\section*{Finite cell count in the explicit time-step limit}

\textbf{Problem.} Heat conduction in a silicon die is computed with central differences in space and forward Euler steps $\Delta t$ in time. The cells are uniform, with edges $\Delta_x,\Delta_y,\Delta_z$ and constant diffusivities $a_x,a_y,a_z>0$ along the grid axes, which are also the principal axes of conduction. On arbitrarily fine grids stability requires
\begin{equation}
\Delta t\,S\le\tfrac12,\qquad S=\sum_{i=x,y,z}\frac{a_i}{\Delta_i^2}.
\end{equation}
Examine the assumption that the number of cells along each axis is unbounded.

(a) Show where it enters. (b) Derive the first correction for an insulated die with $N_i$ cells along axis $i$. (c) Evaluate it for lateral cells of 50 µm and vertical cells of 5 µm, with 200 cells along each lateral axis and 10 through the thickness. (d) Repeat the evaluation with the bottom face held at a fixed temperature.

\textbf{Convention.} The scheme is called stable if no temperature perturbation grows in the Euclidean norm. Heat sources are independent of temperature, so they cancel from the equation for a perturbation.

\subsection*{(a) Where the assumption enters}

Temperatures sit at cell centres, $j=1,\dots,N$ along one axis. An insulated face passes no heat, which is expressed by ghost values $T_0=T_1$ and $T_{N+1}=T_N$. The trial mode
\begin{equation}
T_j=\cos\!\left[\theta\left(j-\tfrac12\right)\right],\qquad \theta=\frac{m\pi}{N},\quad m=0,\dots,N-1,
\end{equation}
satisfies both conditions, and
\begin{equation}
T_{j+1}-2T_j+T_{j-1}=-4\sin^2\!\left(\frac{\theta}{2}\right)T_j .
\end{equation}
The $N$ values of $\sin^2(\theta/2)$ are distinct, and the difference matrix is symmetric. The modes therefore form a complete orthogonal set, and so do their products over the three axes. One time step multiplies a product mode by
\begin{equation}
g=1-4\,\Delta t\sum_i\frac{a_i}{\Delta_i^2}\sin^2\!\left(\frac{\theta_i}{2}\right).
\end{equation}
Every term of the sum is non-negative, so $g\le1$ holds for any $\Delta t>0$. The remaining condition, $g\ge-1$, reads
\begin{equation}
\Delta t\sum_i\frac{a_i}{\Delta_i^2}\sin^2\!\left(\frac{\theta_i}{2}\right)\le\frac12
\quad\text{for all modes.}
\end{equation}
The assumption enters here. Replacing each $\sin^2(\theta_i/2)$ by 1 gives equation (1). The value 1 belongs to $\theta_i=\pi$, a perturbation that alternates in sign from cell to cell with equal amplitude. For finite $N_i$ the largest angle is $\pi-\pi/N_i$, and the value 1 is approached as $N_i\to\infty$. Equation (1) is thus sufficient on every insulated grid of this kind, and it becomes necessary when the bound must serve for arbitrarily large $N_i$.

\subsection*{(b) First correction}

The largest angle on each axis gives
\begin{equation}
\sin^2\!\left(\frac{\pi}{2}-\frac{\pi}{2N_i}\right)=\cos^2\!\left(\frac{\pi}{2N_i}\right).
\end{equation}
One product mode has the largest angle on all three axes at once, so the limit for the finite die is
\begin{equation}
\Delta t_N=\frac{1}{2\displaystyle\sum_i\frac{a_i}{\Delta_i^2}\cos^2\!\left(\frac{\pi}{2N_i}\right)} .
\end{equation}
Let $\Delta t_\infty=1/(2S)$ and define the weights $w_i=a_i/(\Delta_i^2S)$, whose sum is 1. Then
\begin{equation}
\frac{\Delta t_N}{\Delta t_\infty}=\frac{1}{1-\delta},\qquad
\delta=\sum_i w_i\sin^2\!\left(\frac{\pi}{2N_i}\right).
\end{equation}
Expansion to second order in $1/N_i$ gives $\Delta t_N\simeq\Delta t_\infty(1+\varepsilon)$ with
\begin{equation}
\varepsilon=\frac{\pi^2}{4}\sum_i\frac{w_i}{N_i^2}
=\frac{\pi^2}{4}\,\frac{\sum_i a_i/L_i^2}{\sum_i a_i/\Delta_i^2},
\qquad L_i=N_i\Delta_i .
\end{equation}
The correction is positive: the finite die admits a longer step. At fixed die dimensions $L_i$, $\varepsilon$ tends to zero as all $\Delta_i$ tend to zero, which recovers equation (1) as the fine-grid condition.

\subsection*{(c) Size in the silicon die}

The die measures 10 mm along each lateral axis and 50 µm through the thickness. The model uses one scalar conductivity, 130 W/(m K) (compiled value, Ioffe Institute), and an assumed volumetric heat capacity of 1.6 J/(cm$^3$ K). Their quotient is the common diffusivity $a=$ 81.2 mm$^2$/s.

The vertical weight is $w_z=$ 0.980, and each lateral weight is 0.0098. Equation (1) gives $\Delta t_\infty=$ 150.8 ns. The first correction is
\begin{equation}
\varepsilon=\frac{\pi^2}{4}\left(\frac{2w_x}{N_x^2}+\frac{w_z}{N_z^2}\right),
\end{equation}
which evaluates to 2.42 \%. The closed form (7) gives a gain of 2.46 \% and a limit of 154.5 ns. The difference between the two gains comes from the higher orders in $1/N_i$.

With a common diffusivity, $a$ cancels from $\varepsilon$, so this percentage does not depend on the assumed heat capacity. The step lengths in nanoseconds do depend on it. By equation (9) the lateral part of $\varepsilon$ is $2L_z^2/L_x^2$ times the vertical part, here 0.00500 \%. The vertical part therefore dominates the correction.

\textbf{Check.} Choose a step 2 \% longer than $\Delta t_\infty$. It violates equation (1), yet the most negative factor $g$ on the insulated die has magnitude 0.9911, below 1, and the scheme is stable. At 3 \% above $\Delta t_\infty$ the magnitude is 1.011, and the perturbation grows.

\subsection*{(d) Bottom face at fixed temperature}

Count $j$ upward from the bottom and measure $T$ from the face temperature. The face lies half a cell below the first centre, so linear interpolation gives the ghost value $T_0=-T_1$. The top stays insulated. The vertical modes are now
\begin{equation}
T_j=\sin\!\left[\theta\left(j-\tfrac12\right)\right],\qquad
\theta=\frac{(m-\frac12)\pi}{N_z},\quad m=1,\dots,N_z .
\end{equation}
The largest angle is $\pi-\pi/(2N_z)$, so $\cos^2[\pi/(2N_z)]$ in equation (7) is replaced by $\cos^2[\pi/(4N_z)]$. To leading order the vertical part of the correction falls to one quarter.

\begin{center}
\begin{tabular}{lcc}
Condition & Limit (ns) & Gain (\%)\\ \hline
Unbounded cell count & 150.8 & 0\\
Finite die, all faces insulated & 154.5 & 2.46\\
Finite die, bottom held & 151.7 & 0.607
\end{tabular}
\end{center}

The step 2 \% above $\Delta t_\infty$, stable on the insulated die, now has a factor of magnitude 1.028 and is unstable. The extra step length thus depends on the boundary condition, whereas $\Delta t_\infty$ satisfies the stability condition in both cases.

The gain falls steeply as the number of vertical cells $N_z$ grows, and it is smaller with the bottom held at every $N_z$ shown. The first correction $\varepsilon$ lies visibly below the full insulated gain only when there are few vertical cells. The curves are drawn for lateral cells of 50 µm, vertical cells of 5 µm and 200 cells along each lateral axis, so the die thickness increases in proportion to $N_z$.

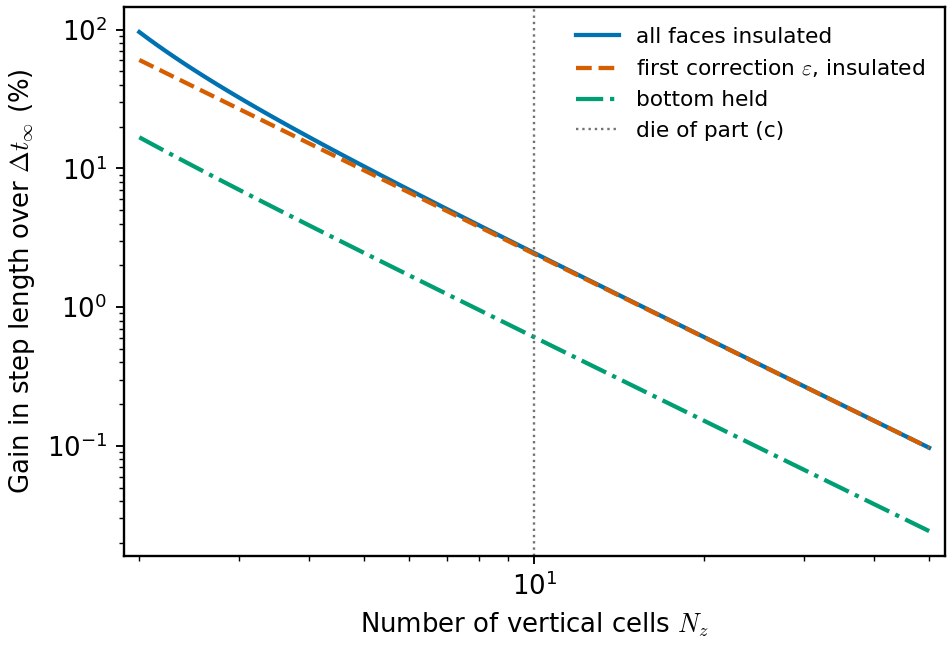

\textbf{Answer.} The assumption enters when $\sin^2(\theta_i/2)$ is replaced by 1. Dropping it lengthens the permitted step, to leading order in $1/N_i$, by the fraction $\varepsilon$ of equation (9), which is 2.42 \% for the insulated die.